# Killing walkers at a hard wall: the $\sqrt\tau$ error

**Premises.** A particle of mass $m$ moves freely in a region $\Omega$, with $\psi=0$ on the boundary. In imaginary time $t$ the Schrödinger equation is the diffusion equation $\partial_t\psi=(\hbar/2m)\nabla^2\psi$, and diffusion Monte Carlo represents $\psi$ by a density of walkers. There is no drift and no importance sampling. Population and run length are infinite, so statistical and population-control errors are absent.

A time step $\tau$ displaces each Cartesian coordinate by a Gaussian variable with density

$$g(x)=\frac{e^{-x^2/2\sigma^2}}{\sqrt{2\pi\sigma^2}},\qquad \sigma^2=\frac{\hbar\tau}{m}.$$

In units with $\hbar=m=1$, $\sigma=\sqrt\tau$.

The **end-point rule** kills a walker if its new position lies outside $\Omega$. For bounded $\Omega$ the density after many steps obeys

$$\lambda\,\psi(\mathbf r)=\int_\Omega G(\mathbf r-\mathbf r')\,\psi(\mathbf r')\,d\mathbf r',\qquad E_\tau=-\frac{\hbar}{\tau}\ln\lambda. \tag{1}$$

Here $G$ is the product of one $g$ per coordinate, and the largest eigenvalue $\lambda$ is the fraction of walkers that survive a step. The kernel is positive, so by the Perron–Frobenius theorem this eigenvalue is nondegenerate and its eigenfunction is the nodeless one. The ground-state energy of the continuous problem is $E$, and the bias is $\Delta E=E_\tau-E$.

## Problem 1. Steps far from a wall

*Find the energy that (1) assigns to a wave of wave number $\kappa$ on the infinite line.*

**Solution.** The Fourier transform of the Gaussian gives

$$\int_{-\infty}^{\infty}g(x-y)\,e^{i\kappa y}\,dy=e^{-\kappa^2\sigma^2/2}\,e^{i\kappa x}.$$

Hence, for every $\tau$,

$$\lambda=e^{-\kappa^2\sigma^2/2},\qquad E_\tau=\frac{\hbar^2\kappa^2}{2m}. \tag{2}$$

The relation between energy and wave number carries no time-step error. A bias has to enter through the values of $\kappa$ that the walls allow.

## Problem 2. Crossing between two end points

*A Brownian path starts at distance $d$ from a planar wall and ends, a time $\tau$ later, at distance $d'$ on the same side. Find the probability that it has touched the wall. A fixed planar node imposes the same condition $\psi=0$ and counts as such a wall.*

**Solution.** Motion parallel to the plane is independent of the normal motion and drops out. All paths together arrive at $d'$ with density $g(d'-d)$. The paths that have not touched the wall arrive with the density that solves the diffusion equation, starts as a delta function at $d$ and vanishes on the wall. By the method of images this density is

$$g(d'-d)-g(d'+d).$$

The paths that have touched therefore have density $g(d'+d)$. Divide by the density of all paths and use $(d'+d)^2-(d'-d)^2=4dd'$:

$$P(d,d')=\frac{g(d'+d)}{g(d'-d)}=\exp\left(-\frac{2dd'}{\sigma^2}\right). \tag{3}$$

For $\hbar=m=1$ this is $\exp(-2dd'/\tau)$.

## Problem 3. What the end-point rule misses

*(a) Find the sign of $\Delta E$. (b) On the half-line $x>0$ the profile $\psi=x$ is stationary under continuous absorption. Starting from it, what fraction of the loss in one step does the end-point rule detect?*

**Solution.** (a) A path that stays inside $\Omega$ at all times passes every end-point test. The survival probability under the end-point rule is thus at least as large as under continuous absorption. At long times the two decay as $e^{-E_\tau t/\hbar}$ and $e^{-Et/\hbar}$, so $\Delta E\le0$.

(b) A walker goes from $x$ to the outside point $-y$ with density $g(x+y)$. With $z=x+y$, the detected loss is

$$\int_0^\infty\!dx\int_0^\infty\!dy\;x\,g(x+y)=\int_0^\infty\frac{z^2}{2}\,g(z)\,dz=\frac{\sigma^2}{4}.$$

By Problem 2, walkers that touch the wall and return to the inside point $y$ also have density $g(x+y)$. They add another $\sigma^2/4$. The sum $\sigma^2/2$ equals the diffusive loss $(\hbar/2m)\,\psi'(0)\,\tau$.

The rule detects half of the loss, however small $\tau$ is. The profile $\psi=x$ is therefore not stationary under the rule, and the density near the wall has to be found from (1).

## Problem 4. The phase shift of one wall

*Measure lengths in units of $\sigma$, and put $q=\kappa\sigma$ with $0<q<1$ and $\lambda=e^{-q^2/2}$. Show that the bounded solution of*

$$\lambda\,u(x)=\int_0^\infty g(x-y)\,u(y)\,dy,\qquad x>0,$$

*tends to a multiple of $\sin(qx+\delta)$ far from the wall. Find $\delta(q)$ by the Wiener–Hopf method.*

**Solution.** *Transform.* Set $u=0$ for $x<0$. Let $w(x)$ be the value of the integral for $x<0$, which is the density of killed walkers, and set $w=0$ for $x>0$. Then $g*u-\lambda u=w$ on the whole line, where $*$ denotes convolution. Transform with $\int dx\,e^{ikx}$:

$$-\lambda\,(1-e^{-s})\,U(k)=W(k),\qquad s=\frac{k^2-q^2}{2}.$$

Since $u$ is bounded, $U$ is analytic for $\operatorname{Im}k>0$. Since $w$ has a Gaussian tail, $W$ is entire. Both $u$ and $w$ jump at $x=0$, so $U$ falls as $1/k$ in the upper half-plane and $W$ as $1/k$ in the lower.

*Factorise.* The zeros of $1-e^{-s}$ lie at $k^2=q^2+4\pi i n$ with integer $n$. For $q<1$, those with $n\ne0$ lie outside the strip $|\operatorname{Im}k|<1$. Divide out the real pair $k=\pm q$ by defining

$$K(k)=(1-e^{-s})\,\frac{k^2+1}{k^2-q^2}.$$

This function is even, positive on the real axis, analytic and free of zeros in the strip, and it tends to 1 at both ends of the strip. Cauchy's formula then gives $K=K_+K_-$, with $K_-(k)=K_+(-k)$ and

$$\ln K_+(k)=\frac{1}{2\pi i}\int_{-\infty}^{\infty}\frac{\ln K(p)}{p-k}\,dp,\qquad \operatorname{Im}k>0.$$

The factor $K_+$ continues analytically, without zeros, to $\operatorname{Im}k>-1$. The transformed equation becomes

$$-\lambda\,\frac{(k^2-q^2)\,K_+(k)\,U(k)}{k+i}=\frac{(k-i)\,W(k)}{K_-(k)}.$$

The left side is analytic for $\operatorname{Im}k>0$ and the right side for $\operatorname{Im}k<1$. Together they define a bounded entire function, which is constant by Liouville's theorem. Hence

$$U(k)\propto\frac{k+i}{(k^2-q^2)\,K_+(k)}.$$

*Invert.* For $x>0$, move the inversion contour down past the poles $k=\pm q$. The integral that remains decays exponentially with $x$. Since $K_+(-q)$ is the complex conjugate of $K_+(q)$, the two residues combine into a multiple of $\sin(qx+\delta)$ with

$$\delta=\arctan q+\arg K_+(q).$$

The Sokhotski–Plemelj formula and the evenness of $K$ give the principal value

$$\arg K_+(q)=-\frac{q}{\pi}\,\mathrm{P}\!\!\int_0^\infty\frac{\ln K(p)}{p^2-q^2}\,dp.$$

Write $\ln K(p)=f(s)+\ln(1+p^2)-\ln2$, now with $s=(p^2-q^2)/2$ and

$$f(s)=\ln\frac{1-e^{-s}}{s}.$$

The constant contributes nothing, and the second term cancels $\arctan q$, because

$$\mathrm{P}\!\!\int_0^\infty\frac{dp}{p^2-q^2}=0,\qquad \frac{q}{\pi}\,\mathrm{P}\!\!\int_0^\infty\frac{\ln(1+p^2)}{p^2-q^2}\,dp=\arctan q.$$

What remains is

$$\delta(q)=-\frac{q}{2\pi}\int_0^\infty\frac{f(s)}{s}\,dp,\qquad s=\frac{p^2-q^2}{2}. \tag{4}$$

## Problem 5. The displaced wall

*Expand (4) for small $q$ and express the result as a displacement of the wall.*

**Solution.** Near $s=0$, $f=-s/2+O(s^2)$, and for large $s$, $f\sim-\ln s$. So $f/s$ is smooth, and the integral in (4) converges to a smooth function of $q^2$. Therefore

$$\delta(q)=\beta q+O(q^3).$$

To find $\beta$, set $q=0$ in the integral, so that $dp=ds/\sqrt{2s}$. Integrate by parts; the boundary terms vanish at both ends:

$$\beta=-\frac{1}{2\sqrt2\,\pi}\int_0^\infty s^{-3/2}f(s)\,ds=-\frac{1}{\sqrt2\,\pi}\int_0^\infty s^{-1/2}\left(\frac{1}{e^s-1}-\frac1s\right)ds.$$

The Riemann zeta function has the representation

$$\Gamma(z)\,\zeta(z)=\int_0^\infty s^{z-1}\left(\frac{1}{e^s-1}-\frac1s\right)ds,\qquad 0<z<1.$$

With $z=1/2$ and $\Gamma(1/2)=\sqrt\pi$,

$$\beta=-\frac{\zeta(1/2)}{\sqrt{2\pi}}. \tag{5}$$

Numerically $\zeta(1/2)$ = −1.4604 and $\beta$ = 0.5826.

Restore the unit of length. Up to a phase of order $(\kappa\sigma)^3$, the wave far from the wall is $\sin[\kappa(x+\beta\sigma)]$. Its continuation vanishes at $x=-\beta\sigma$. The end-point rule thus acts as a continuously absorbing wall moved **outward** by

$$\beta\sigma=-\zeta(1/2)\sqrt{\frac{\hbar\tau}{2\pi m}}.$$

## Problem 6. The box

*Find the bias of the ground state in $0<x<L$ for $\sigma\ll L$.*

**Solution.** The remainders of Problem 4 decay exponentially with distance in units of $\sigma$. Drop the remainder of each wall at the middle of the box. The left wall then requires $\sin(\kappa x+\delta)$ there, and the right wall requires $\sin[\kappa(L-x)+\delta]$. These are the same nodeless function if

$$\kappa L+2\delta(\kappa\sigma)=\pi.$$

By Problem 5, $\kappa(L+2\beta\sigma)=\pi+O(\sigma^3/L^3)$. Insert this in (2):

$$E_\tau=\frac{\hbar^2\pi^2}{2m(L+2\beta\sigma)^2}\left[1+O\!\left(\frac{\sigma^3}{L^3}\right)\right].$$

With $E=\hbar^2\pi^2/2mL^2$,

$$\frac{\Delta E}{E}=-\frac{4\beta\sigma}{L}+O\!\left(\frac{\sigma^2}{L^2}\right). \tag{6}$$

For $\hbar=m=1$ the leading term is $-4\beta\sqrt\tau/L$, with $4\beta$ = 2.330. One factor 2 counts the walls and the other comes from $E\propto L^{-2}$. The sign agrees with Problem 3.

## Problem 7. The sphere

*Reduce (1) for a sphere of radius $R$ to one dimension, and find the bias for $\sigma\ll R$.*

**Solution.** The leading eigenfunction is nondegenerate and hence spherically symmetric. Let $\mu$ be the cosine of the angle between $\mathbf r$ and $\mathbf r'$. The angular integral of $G$ is

$$\frac{2\pi}{(2\pi\sigma^2)^{3/2}}\int_{-1}^{1}e^{-(r^2+r'^2-2rr'\mu)/2\sigma^2}\,d\mu=\frac{g(r-r')-g(r+r')}{rr'}.$$

With $u=r\psi$, equation (1) becomes

$$\lambda\,u(r)=\int_0^R\left[g(r-r')-g(r+r')\right]u(r')\,dr'. \tag{7}$$

Extend $u$ as an odd function to $-R<r<R$. The second term then supplies the integral over negative $r'$, and (7) is the equation of a box of length $2R$, restricted to odd states. This reduction holds for every $\sigma$, so the curvature of the wall adds no separate term.

The lowest odd state is $\sin\kappa r$ in the interior. Matching it to $\sin[\kappa(R-r)+\delta]$ gives $\kappa R+\delta(\kappa\sigma)=\pi$. With $E=\hbar^2\pi^2/2mR^2$ and $\epsilon=\beta\sigma/R$,

$$E_\tau=\frac{E}{(1+\epsilon)^2}\left[1+O\!\left(\frac{\sigma^3}{R^3}\right)\right],\qquad \frac{\Delta E}{E}=-2\epsilon+3\epsilon^2+O(\epsilon^3). \tag{8}$$

The leading term $-2\beta\sigma/R$ is that of (6) with $L$ equal to the diameter.

## Problem 8. Removing the bias in the sphere

*(a) Runs are made at $\tau$ and $\tau/4$. Compare extrapolation to zero step along a straight line in $\tau$ with extrapolation along a straight line in $\sqrt\tau$. (b) In the **bridge rule**, a walker that passes the end-point test is still killed with probability (3), with $d=R-r$ and $d'=R-r'$. Bound the remaining bias.*

**Solution.** (a) Let $\epsilon$ belong to the larger step, so that $\epsilon/2$ belongs to the smaller. By (8), the line in $\tau$ has the intercept

$$\frac{4E_{\tau/4}-E_\tau}{3}=E\left[1-\frac23\,\epsilon+O(\epsilon^3)\right].$$

It keeps one third of the leading bias of the larger step. The line in $\sqrt\tau$ has the intercept

$$2E_{\tau/4}-E_\tau=E\left[1-\frac32\,\epsilon^2+O(\epsilon^3)\right],$$

whose error is of order $\tau$.

(b) The survival factor $1-P$ does not depend on the angles, so it multiplies the kernel of (7). By (3), $g(r-r')P=g(2R-r-r')$, and the new kernel is

$$g(r-r')-g(r+r')-g(2R-r-r')+g(r+r')\,P.$$

Repeated reflection at $0$ and $R$ gives the kernel for continuous absorption,

$$\sum_{n=-\infty}^{\infty}\left[g(r-r'+2nR)-g(r+r'+2nR)\right].$$

The first three terms of the new kernel occur in this sum. Every other term of the sum has an argument of magnitude at least $R$. The fourth term of the new kernel is $g(0)\,e^{-Q/2\sigma^2}$, where

$$Q=(r+r')^2+4(R-r)(R-r')=(2R-r-r')^2+4rr'.$$

One of $r+r'$ and $2R-r-r'$ is at least $R$, so $Q\ge R^2$.

The two kernels therefore differ by $O(\sigma^{-1}e^{-R^2/2\sigma^2})$. Both are symmetric, so their largest eigenvalues differ by at most $R$ times the largest difference of the kernels. For this state the bias of the bridge rule vanishes faster than any power of $\tau$.

## Problem 9. An electron in a CdSe nanocrystal

*Model the nanocrystal as a hard-wall sphere of radius $R$ = 3 nm with zero potential inside. The electron occupies an isotropic parabolic band with an assumed effective mass $m$ = 0.1 $m_e$, where $m_e$ is the free-electron mass. Energies are measured from the band edge and are those of this model. Choose the step $\tau_0$ at which $\sigma$ equals the lattice constant of wurtzite CdSe, $a$ = 4.2985 Å (compiled value, PVEducation).*

*(a) Tabulate the end-point energy for $\tau_0$ and three successive quarterings of it. (b) Extrapolate from the two smallest steps. (c) Find the step at which the bias has magnitude 1 meV. (d) Check the step $\tau_0$ by diagonalisation, with and without the bridge rule.*

**Solution.** (a) The confinement energy is $E=\hbar^2\pi^2/2mR^2$ = 417.8 meV, and $\tau_0=ma^2/\hbar$ = 0.160 fs. Since $R/a$ = 6.98, the largest $q$ is $\pi/(R/a+\beta)$ = 0.415, within the range of Problem 4. The table uses $E_\tau=E/(1+\epsilon)^2$ from (8), and its last column is the leading square-root term.

| $\tau/\tau_0$ | wall shift $\beta\sigma$ (nm) | $E_\tau$ (meV) | $\Delta E/E$ (%) | $-2\beta\sigma/R$ (%) |
|---|---|---|---|---|
| 1 | 0.250 | 355.9 | −14.8 | −16.7 |
| 1/4 | 0.125 | 385.0 | −7.85 | −8.35 |
| 1/16 | 0.0626 | 400.9 | −4.05 | −4.17 |
| 1/64 | 0.0313 | 409.2 | −2.05 | −2.09 |

The last quartering of the step divides the bias by 1.97; the limit of this ratio for small steps is 2.

(b) The line in $\tau$ gives 412.0 meV, which is 5.8 meV too low. The line in $\sqrt\tau$ gives 417.5 meV, which is 0.26 meV too low.

(c) Invert the formula of the table:

$$\epsilon=\left(1-\frac{|\Delta E|}{E}\right)^{-1/2}-1,\qquad \tau=\frac{m}{\hbar}\left(\frac{\epsilon R}{\beta}\right)^2.$$

This gives $\sigma$ = 0.00617 nm and $\tau$ = 3.29 × 10⁻⁵ fs. A given span of imaginary time then takes 4800 times as many steps as with $\tau_0$.

(d) Discretise (7) by the midpoint rule with 24 and with 48 points, and remove the error quadratic in the grid spacing by Richardson extrapolation. The largest eigenvalue gives $E_\tau$ = 355.7 meV, against 355.9 meV from the displaced wall.

With the bridge rule at the same step, the factor $e^{-R^2/2\sigma^2}$ of Problem 8 is 2.6 × 10⁻¹¹. The largest eigenvalue of the bridge kernel on 24 points gives 417.8 meV, equal to $E$ in all printed figures. Killing the walkers that cross and return thus removes the whole bias of -62.1 meV to this precision, with no reduction of the step.

The displaced-wall energy $E/(1+\epsilon)^2$ and its leading form $E(1-2\epsilon)$ are compared in the figure with the two diagonalisations at $\tau_0$ = 0.160 fs, for $R$ = 3 nm and $m$ = 0.1 $m_e$. The end-point result falls on the displaced-wall curve, above the leading form, while the bridge result lies on the exact $E$. Both curves reach $E$ with a vertical tangent as $\tau\to0$, which is why a straight line in $\tau$ extrapolates to too low an energy.

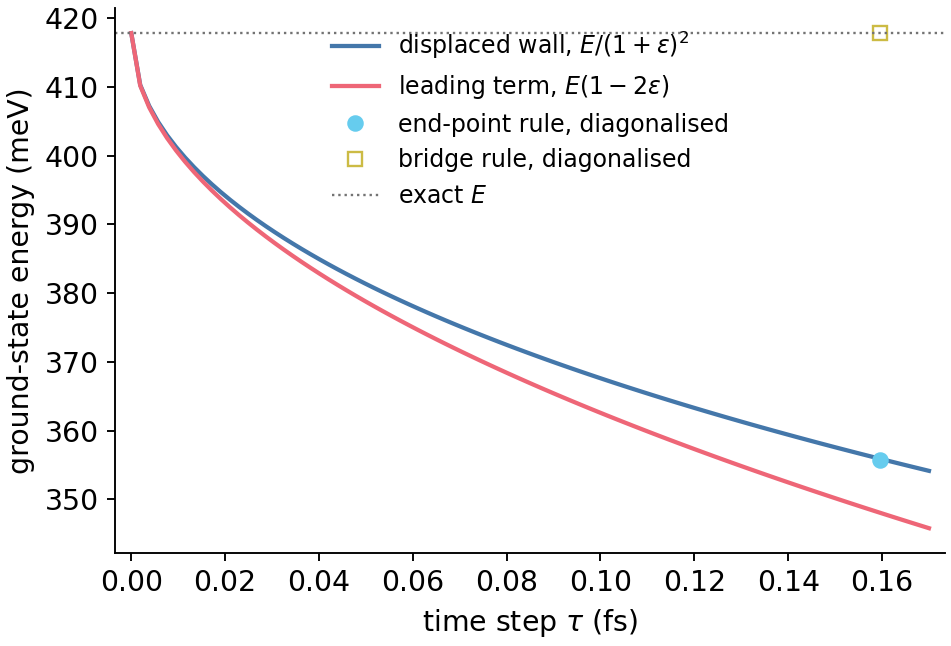

